# Invisibility of a weak phase defect at best focus

## Statement and conventions

I take a clear quartz field whose etch has left a residue. The mask transmits $t(x)=e^{i\varphi(x)}$ with $\varphi$ real. The uniform background phase is dropped because a common phase factor cancels in the intensity.

My conventions are:

- Time dependence is $e^{-i\omega t}$. The imaging is scalar, the mask is thin, and the source is spatially incoherent with Köhler illumination.
- Mask coordinates are scaled to the image side. Positions are in units of $\lambda/\mathrm{NA}$ and frequencies in units of $\mathrm{NA}/\lambda$. Both may be one- or two-dimensional.
- Spectra are $\Phi(f)=\int\varphi(x)\,e^{-2\pi i f x}\,dx$.
- The source $S(s)\ge 0$ has $\int S\,ds=1$, and the pupil is $P(s)$.

The transmission cross-coefficient is

$$\mathrm{TCC}(f_1,f_2)=\int S(s)\,P(s+f_1)\,P^*(s+f_2)\,ds .$$

**Result.** If $S(-s)=S(s)$ and $P(-s)=P(s)$, the part of the image spectrum linear in $\varphi$ is

$$\hat I_1(f)=-2\,\mathrm{Im}[\mathrm{TCC}(f,0)]\,\Phi(f),$$

and it vanishes when $P$ is real.

## Route 1: Hopkins spectrum

I expand the mask first: $t=1+i\varphi+O(\varphi^2)$, so to first order its spectrum is

$$T(f)=\delta(f)+i\Phi(f).$$

The Hopkins image spectrum is

$$\hat I(f)=\int \mathrm{TCC}(f'+f,f')\,T(f'+f)\,T^*(f')\,df'.$$

A linear term pairs one delta function with one factor of $\Phi$. There are two such terms:

- $\delta(f')$ from $T^*$ leaves $i\,\mathrm{TCC}(f,0)\,\Phi(f)$.
- $\delta(f'+f)$ from $T$ leaves $-i\,\mathrm{TCC}(0,-f)\,\Phi^*(-f)$.

Since $\varphi$ is real, $\Phi^*(-f)=\Phi(f)$. The definition of the TCC gives $\mathrm{TCC}(0,-f)=\mathrm{TCC}^*(-f,0)$. Therefore

$$\hat I_1(f)=i\left[\mathrm{TCC}(f,0)-\mathrm{TCC}^*(-f,0)\right]\Phi(f). \tag{1}$$

So far I have used no symmetry of source or pupil. Now I substitute $s\to-s$ and use that both are even:

$$\mathrm{TCC}(-f,0)=\int S(s)P(s-f)P^*(s)\,ds=\int S(s)P(s+f)P^*(s)\,ds=\mathrm{TCC}(f,0).$$

The bracket in (1) is then a number minus its conjugate, $2i\,\mathrm{Im}[\mathrm{TCC}(f,0)]$, and the prefactor $i$ gives

$$\hat I_1(f)=-2\,\mathrm{Im}[\mathrm{TCC}(f,0)]\,\Phi(f).$$

For real $P$ the integrand of $\mathrm{TCC}(f,0)$ is real, so $\hat I_1=0$ at every $f$.

## Route 2: mutual intensity in the mask plane

Here I stay in position space and keep the exponential whole. The van Cittert–Zernike theorem gives the mutual intensity of the illumination, and the pupil gives the amplitude response:

$$J(u)=\int S(s)e^{2\pi i s u}ds,\qquad h(y)=\int P(s)e^{2\pi i s y}ds .$$

A symmetric source makes $J$ real and even. The image is

$$I(x)=\iint A(x',x'')\,e^{i[\varphi(x')-\varphi(x'')]}\,dx'dx'',$$

$$A(x',x'')=J(x'-x'')\,h(x-x')\,h^*(x-x'').$$

Exchanging $x'$ and $x''$ conjugates $A$, so the integral is real. With $\Delta=\varphi(x')-\varphi(x'')$,

$$I(x)=\iint\left[\mathrm{Re}A\,\cos\Delta-\mathrm{Im}A\,\sin\Delta\right]dx'dx''. \tag{2}$$

**Vanishing.** If $P$ is real and even, $h$ is real. Then $\mathrm{Im}A=0$ and the sine term is absent. The image is unchanged under $\varphi\to-\varphi$, so every odd order in $\varphi$ vanishes, the first included.

**Coefficient.** For a complex even pupil I linearise (2). The cosine has no linear term. Because $\mathrm{Im}A$ is antisymmetric under the exchange, the two parts of $\Delta$ contribute equally:

$$I_1(x)=-2\iint \mathrm{Im}A(x',x'')\,\varphi(x')\,dx'dx''.$$

I integrate over $x''$ and set $y=x-x'$. This is a convolution of $\varphi$ with the kernel

$$K(y)=-2\,\mathrm{Im}[h(y)g^*(y)],\qquad g(y)=\int J(y-y'')h(y'')\,dy''.$$

By the convolution theorem $g$ has spectrum $S(s)P(s)$. Hence

$$\int h(y)g^*(y)e^{-2\pi i f y}dy=\int S(s)P^*(s)P(s+f)\,ds=\mathrm{TCC}(f,0).$$

Both $h$ and $g$ are even, so $q=hg^*$ is even. The spectrum of $q^*$ is $\hat q^*(-f)=\hat q^*(f)$, and the spectrum of $\mathrm{Im}\,q$ is therefore $\mathrm{Im}\,\hat q(f)$. The kernel has spectrum $-2\,\mathrm{Im}[\mathrm{TCC}(f,0)]$, as in Route 1.

## Which aberrations reveal the defect

Let $P=a\,e^{iW}$ with $a$ real and even, and split $W$ into even and odd parts. A constant in $W$ cancels in the TCC. If the rest of $W$ is odd, then $P^*(-s)=P(s)$. For a symmetric source the substitution $s\to-s$ now gives

$$\mathrm{TCC}^*(-f,0)=\int S(s)P^*(-s-f)P(-s)\,ds=\mathrm{TCC}(f,0),$$

and the bracket in (1) vanishes again. With these premises a linear image of the defect requires a non-constant even part of $W$. Defocus is such a part.

## The etch residue in numbers

I model the residue as a one-dimensional phase ripple $\varphi=\varepsilon\cos\theta$, with $\theta=2\pi\nu x$ and $\varepsilon$ equal to 5°, at the ArF wavelength of 193 nm. I assume a dry system with numerical aperture 0.75, a uniform line source filling $|s|\le\sigma$ with $\sigma=$ 0.25, a clear pupil $|s|\le1$, and an image-side pitch of 400 nm. The normalised frequency is $\nu=$ 0.643.

At a distance $z$ downstream of best focus, the paraxial pupil phase is

$$W=bs^2,\qquad b=-\pi\,\mathrm{NA}^2z/\lambda .$$

Since $\nu+\sigma<1$, orders 0 and ±1 pass for every source point. Since $2\nu-\sigma>1$, all higher orders are blocked. The needed coefficient follows from one integral:

$$\mathrm{TCC}(\nu,0)=\frac{1}{2\sigma}\int_{-\sigma}^{\sigma}e^{ib(\nu^2+2\nu s)}ds=e^{ib\nu^2}\,\frac{\sin(2b\nu\sigma)}{2b\nu\sigma}.$$

The mask orders have amplitudes $J_0(\varepsilon)$ and $iJ_1(\varepsilon)$, where $J_n$ are Bessel functions. Summing intensities over the source gives the $\cos\theta$ term of the image within this model, without expansion in $\varepsilon$:

$$I_{\cos\theta}=-4J_0(\varepsilon)J_1(\varepsilon)\,\mathrm{Im}[\mathrm{TCC}(\nu,0)]\cos\theta .$$

For small $\varepsilon$, $4J_0J_1\to2\varepsilon$, which is the general result applied to this ripple. At best focus the image is

$$I=J_0^2+4J_1^2\cos^2\theta,$$

which has no $\cos\theta$ term. What remains is a $\cos2\theta$ term of amplitude $2J_1^2$, second order in $\varepsilon$.

| Image component, clear field = 1 | Amplitude (%) |
|---|---|
| $\cos\theta$, best focus | 0 |
| $\cos2\theta$, best focus | 0.380 |
| $\cos\theta$, assumed $z=$ 100 nm, linear formula | 6.36 |
| $\cos\theta$, same $z$, Bessel amplitudes | 6.35 |

The best-focus term is less than a tenth of the defocused $\cos\theta$ term. For this positive $z$ the phase crests print bright. Reversing $z$ conjugates the TCC, so the crests then print dark.

The plot below shows the signed amplitude of the $\cos\theta$ term, with Bessel amplitudes, against $z$ for $\varepsilon=$ 5°, $\mathrm{NA}=$ 0.75, $\sigma=$ 0.25 and a pitch of 400 nm. It passes through zero at best focus and changes sign there, so the ripple appears with opposite contrast on the two sides. The horizontal line marks the small $\cos2\theta$ amplitude that remains at best focus.

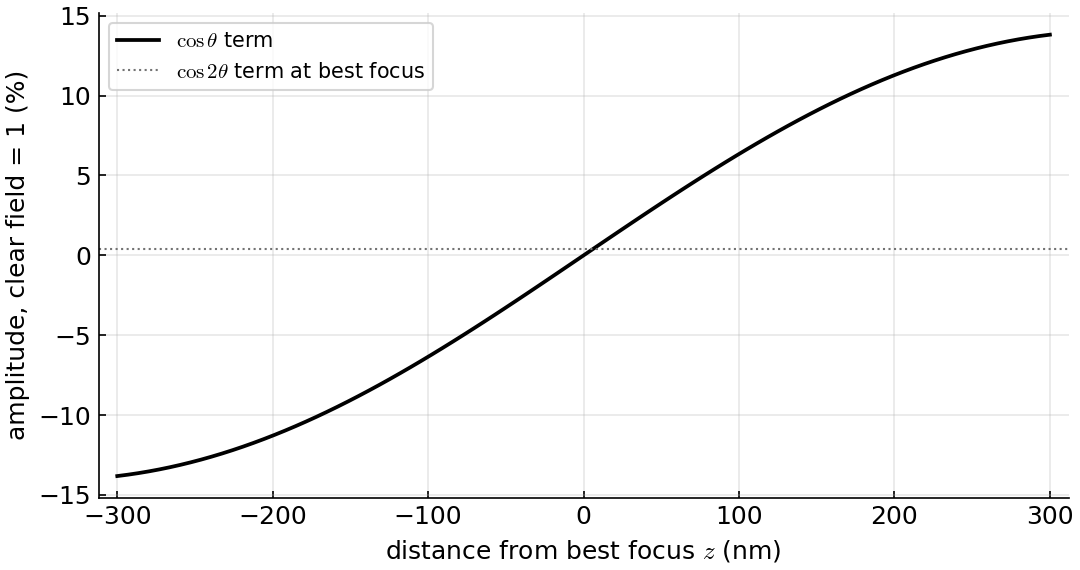

## What each route assumes

**Both routes** assume scalar imaging, a thin mask of unit transmission with real $\varphi$, an incoherent source, and integrals whose order may be exchanged. Both take the source symmetric and the pupil even for the stated coefficient.

**Route 1** assumes small $\varphi$ from its first line, so it settles the linear order and says nothing about higher ones. Its equation (1) needs no symmetry of source or pupil. The symmetry enters afterwards, when $\mathrm{TCC}(-f,0)$ is identified with $\mathrm{TCC}(f,0)$.

**Route 2** assumes a symmetric source from the start, through the real $J$. Its vanishing argument needs a real $h$ but no small $\varphi$, and it removes all odd orders together. Small $\varphi$ enters when I extract the coefficient for a complex pupil, and evenness of the pupil enters when I take the spectrum of the kernel.